# Dielectric-dependent exchange fraction for an oxide gap: margin comments

**The lines under comment.** A global hybrid replaces a fraction $a$ of semilocal exchange by Fock exchange. Matching its long-range exchange to statically screened exchange gives

$$a=\frac{1}{\varepsilon_\infty},\qquad E_g=E_{sl}+\frac{E_x-E_{sl}}{\varepsilon_\infty}.$$

**Conventions.** $\varepsilon_\infty$ is the relative permittivity of the electrons at zero frequency with the nuclei clamped. $E_{sl}$ is the orbital-energy gap at $a=0$. $E_x$ is the gap at $a=1$, with semilocal correlation kept, evaluated to first order on the orbitals of $a=0$. The atomic positions are the same in both. I write $\Delta=E_x-E_{sl}$.

**Model.** A model gate oxide stands in for SiO$_2$. Its parameters are assumed: $\varepsilon_\infty=$ 2.1, $E_{sl}=$ 6 eV and $E_x=$ 14 eV. All energies below belong to this model.

## Comment 1, on "matching the long-range exchange"

*What is matched, and why does the semilocal part drop out?*

Let $\gamma(\mathbf r,\mathbf r')$ be the density matrix of one spin and $v=e^2/(4\pi\varepsilon_0|\mathbf r-\mathbf r'|)$. The hybrid contains the nonlocal operator

$$-a\,\gamma(\mathbf r,\mathbf r')\,v(\mathbf r-\mathbf r').$$

Its semilocal potential is taken to be multiplicative, so it acts at $\mathbf r=\mathbf r'$ and adds nothing at a distance. Static screened exchange plus Coulomb hole reads

$$-\gamma(\mathbf r,\mathbf r')\,W(\mathbf r,\mathbf r')+\tfrac12\,\delta(\mathbf r-\mathbf r')\,[W-v].$$

The Coulomb-hole term is local too. What remains at $\mathbf r\neq\mathbf r'$ is a comparison of $av$ with $W$, because the same $\gamma$ multiplies both. The decay of $\gamma$ in an insulator therefore does not affect the ratio.

## Comment 2, on "screened by $\varepsilon_\infty$"

*At what distance does $W$ become $v/\varepsilon_\infty$?*

Take a homogeneous, isotropic model dielectric with screening length $\lambda$:

$$\frac{1}{\varepsilon(q)}=1-\frac{1-1/\varepsilon_\infty}{1+q^2\lambda^2}.$$

It equals $1/\varepsilon_\infty$ at $q=0$ and tends to 1 at large $q$. Transforming $v(q)/\varepsilon(q)$ to real space gives

$$W(r)=v(r)\left[\frac{1}{\varepsilon_\infty}+\left(1-\frac{1}{\varepsilon_\infty}\right)e^{-r/\lambda}\right].$$

At $r\gg\lambda$ the bracket tends to $1/\varepsilon_\infty$, which fixes $a$. For the model oxide $a=$ 0.476.

The bracket exceeds $1/\varepsilon_\infty$ by the relative amount $(\varepsilon_\infty-1)e^{-r/\lambda}$. This excess falls to a chosen value $t$ at

$$r_t=\lambda\ln\frac{\varepsilon_\infty-1}{t}.$$

With an assumed $\lambda=$ 0.05 nm and $t=$ 0.1, $r_t=$ 0.120 nm. At every finite distance the matched hybrid carries less exchange than this $W$ does, since one constant has been set by the tail.

## Comment 3, on "to first order with fixed orbitals"

*Where does the straight line in $a$ come from?*

Switching on the fraction $a$ adds $aD$ to the one-electron operator, with $D=\Sigma_x-v_x^{sl}$. Here $\Sigma_x$ is the Fock operator and $v_x^{sl}$ the semilocal exchange potential. With the orbitals fixed, the density, the Hartree potential and $D$ itself are fixed. For nondegenerate edge states $c$ and $v$, first-order perturbation theory gives

$$E_g(a)=E_{sl}+a\left(\langle c|D|c\rangle-\langle v|D|v\rangle\right).$$

Setting $a=1$ identifies the bracket as $\Delta$, provided that $c$ and $v$ remain the band edges. Setting $a=1/\varepsilon_\infty$ gives the stated gap. For the model oxide it is 9.81 eV.

## Comment 4, on "the gap with full exchange"

*May $E_x$ come from a calculation with relaxed orbitals?*

That changes the formula from a tangent into a chord. A two-state model shows the difference. Keep $D$ frozen, but let it mix the two edge states through a real element $w$. Apart from a common shift,

$$H(a)=\begin{pmatrix}-\tfrac12(E_{sl}+a\Delta)&aw\\ aw&\tfrac12(E_{sl}+a\Delta)\end{pmatrix},$$

$$g(a)=\sqrt{(E_{sl}+a\Delta)^2+4a^2w^2}.$$

The slope of $g$ at $a=0$ is $\Delta$, so the first-order formula is the tangent there. The function $g$ is the length of a vector whose components are linear in $a$, and is therefore convex. For $0\le a\le1$ it lies on or above its tangent and on or below the chord from $g(0)$ to $g(1)$.

With an assumed $w=$ 2 eV, the values at $a=1/\varepsilon_\infty$ are:

- tangent, with $E_x$ from fixed orbitals: 9.81 eV
- diagonalised two-state model: 9.99 eV
- chord, with the relaxed gap $g(1)$ in place of $E_x$: 10.08 eV

In this model the two readings of $E_x$ bracket the diagonalised gap. The comments below use the fixed-orbital reading.

## Comment 5, a question of response

*Start from the model oxide and change one thing at a time. What are the sign and size of the change in $E_g$?*

- **A.** $\varepsilon_\infty$ rises to 2.3.
- **B.** $\varepsilon_\infty$ doubles.
- **C.** The number density of polarisable units is multiplied by 0.9, at fixed polarisability per unit.
- **D.** The lattice becomes softer: the static permittivity $\varepsilon_s$, which includes nuclear motion, rises from an assumed 4 to an assumed 8, while $\varepsilon_\infty$ stays put.
- **E.** $E_{sl}$ rises by 0.5 eV, while $E_x$ stays put.

In A to D, $E_{sl}$ and $E_x$ are held. This isolates the path through screening.

### First by reasoning

Write the gap as a weighted mean:

$$E_g=\left(1-\frac1{\varepsilon_\infty}\right)E_{sl}+\frac1{\varepsilon_\infty}E_x.$$

Since $E_x>E_{sl}$ here, stronger electronic screening pulls the gap down towards $E_{sl}$.

**A: down.** The exchange correction $\Delta/\varepsilon_\infty$ is 3.81 eV. It is inversely proportional to $\varepsilon_\infty$, so to first order it loses the same percentage that $\varepsilon_\infty$ gains, namely 9.52 %.

**B: down, by half the correction.** No derivative is needed: doubling the denominator halves $\Delta/\varepsilon_\infty$.

**C: up.** Fewer polarisable units screen less, so $\varepsilon_\infty$ falls and the exchange fraction grows.

**D: no change.** The matching used clamped nuclei. The quantity $\varepsilon_s$ does not occur in the result.

**E: up, by less than the rise in $E_{sl}$.** The weight of $E_{sl}$ is $1-1/\varepsilon_\infty$, which lies between 0 and 1. A higher $E_{sl}$ also leaves a smaller distance to $E_x$, and this takes back part of the gain.

### Then by calculation

**A.** For a finite step $\delta$ in $\varepsilon_\infty$,

$$\delta E_g=\Delta\left(\frac{1}{\varepsilon_\infty+\delta}-\frac1{\varepsilon_\infty}\right)=-\frac{\Delta\,\delta}{\varepsilon_\infty(\varepsilon_\infty+\delta)}.$$

This gives −0.331 eV. The first-order form $-\Delta\,\delta/\varepsilon_\infty^2$ gives −0.363 eV and overstates the fall.

**B.** With $\delta=\varepsilon_\infty$ the finite formula gives $-\Delta/(2\varepsilon_\infty)=$ −1.90 eV. The first-order form would give $-\Delta/\varepsilon_\infty$ and so remove the whole correction. That is twice the finite result.

**C.** A link between density and permittivity is needed. Assume the Clausius–Mossotti relation, which rests on the Lorentz local field, for units of density $n$ and polarisability $\alpha$:

$$y\equiv\frac{\varepsilon_\infty-1}{\varepsilon_\infty+2}=\frac{n\alpha}{3\varepsilon_0},\qquad \varepsilon_\infty=\frac{1+2y}{1-y}.$$

Multiplying $n$ by 0.9 multiplies $y$ by the same factor, and the permittivity becomes 1.95. The gap changes by 0.283 eV. For a small change in density, differentiation gives

$$n\frac{d\varepsilon_\infty}{dn}=\frac{(\varepsilon_\infty-1)(\varepsilon_\infty+2)}{3},$$

$$\delta E_g\approx-\Delta\,\frac{(\varepsilon_\infty-1)(\varepsilon_\infty+2)}{3\varepsilon_\infty^2}\,\frac{\delta n}{n}.$$

The minus sign meets a negative $\delta n$, so the gap rises. The first-order size is 0.273 eV, this time an understatement.

**D.** The change is zero. Putting $\varepsilon_s$ in the place of $\varepsilon_\infty$ would have predicted −1 eV, a response that the derivation does not contain.

**E.** The derivative at fixed $E_x$ and $\varepsilon_\infty$ is $1-1/\varepsilon_\infty$. The gap is linear in $E_{sl}$, so the finite change is this weight times the step: 0.262 eV.

| Change | Sign by reasoning | Calculated $\delta E_g$ (eV) |
|---|---|---|
| A: $\varepsilon_\infty$ raised | down | −0.331 |
| B: $\varepsilon_\infty$ doubled | down | −1.90 |
| C: density lowered | up | 0.283 |
| D: lattice softened | none | 0 |
| E: $E_{sl}$ raised | up | 0.262 |

## Comment 6, on the first-order estimates

*Why does the derivative overstate A and understate C?*

Both errors have one cause. The function $1/\varepsilon_\infty$ is convex in $\varepsilon_\infty$. It is also convex in density, because

$$\frac1{\varepsilon_\infty}=\frac{1-y}{1+2y},\qquad \frac{d^2}{dy^2}\frac1{\varepsilon_\infty}=\frac{12}{(1+2y)^3}>0.$$

A convex curve lies above its tangent on both sides of the point of contact. With $\Delta>0$, the finite result is therefore higher in energy than the first-order estimate. A fall comes out smaller in size, and a rise comes out larger.

The gap curve bends away above its tangent on both sides of the model oxide, and at doubled $\varepsilon_\infty$ the tangent has already dropped to $E_{sl}$ while the curve keeps half the exchange correction. Plotted is $E_g$ against $\varepsilon_\infty$ from the gap formula and from its first-order form about $\varepsilon_\infty=$ 2.1, with $E_{sl}=$ 6 eV and $E_x=$ 14 eV held fixed.

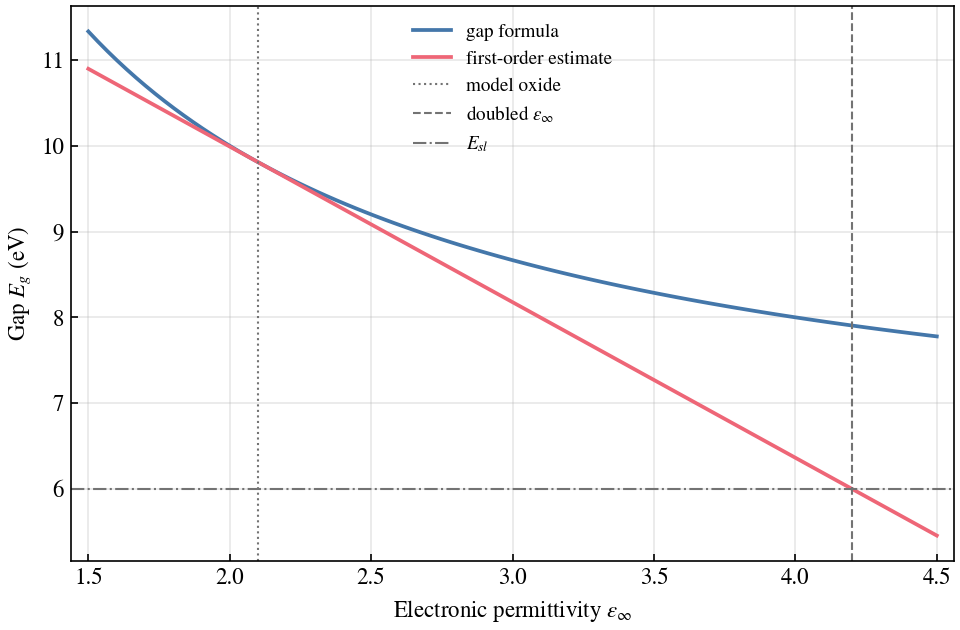

## Comment 7, on carrying the response to a band offset

*How is a change of gap divided between the two barriers?*

The gap formula does not say. It contains the difference of two edge shifts, while an offset needs each shift separately. Put the model oxide against a semiconductor whose band edges are held fixed. Fixed orbitals mean a fixed density, hence a fixed electrostatic step at the interface.

Let a share $s$ of the opening $\Delta/\varepsilon_\infty$ come from lowering the oxide valence edge, and $1-s$ from raising its conduction edge. Count both offsets as positive when the oxide edges lie outside the semiconductor gap. Then, when only $\varepsilon_\infty$ changes,

$$\delta(\mathrm{VBO})=s\,\delta E_g,\qquad \delta(\mathrm{CBO})=(1-s)\,\delta E_g.$$

For change A and an assumed $s=$ 0.6, the valence offset changes by −0.199 eV and the conduction offset by −0.133 eV. For such a change and $0<s<1$, both barriers follow the sign of the gap response, and their changes add up to it.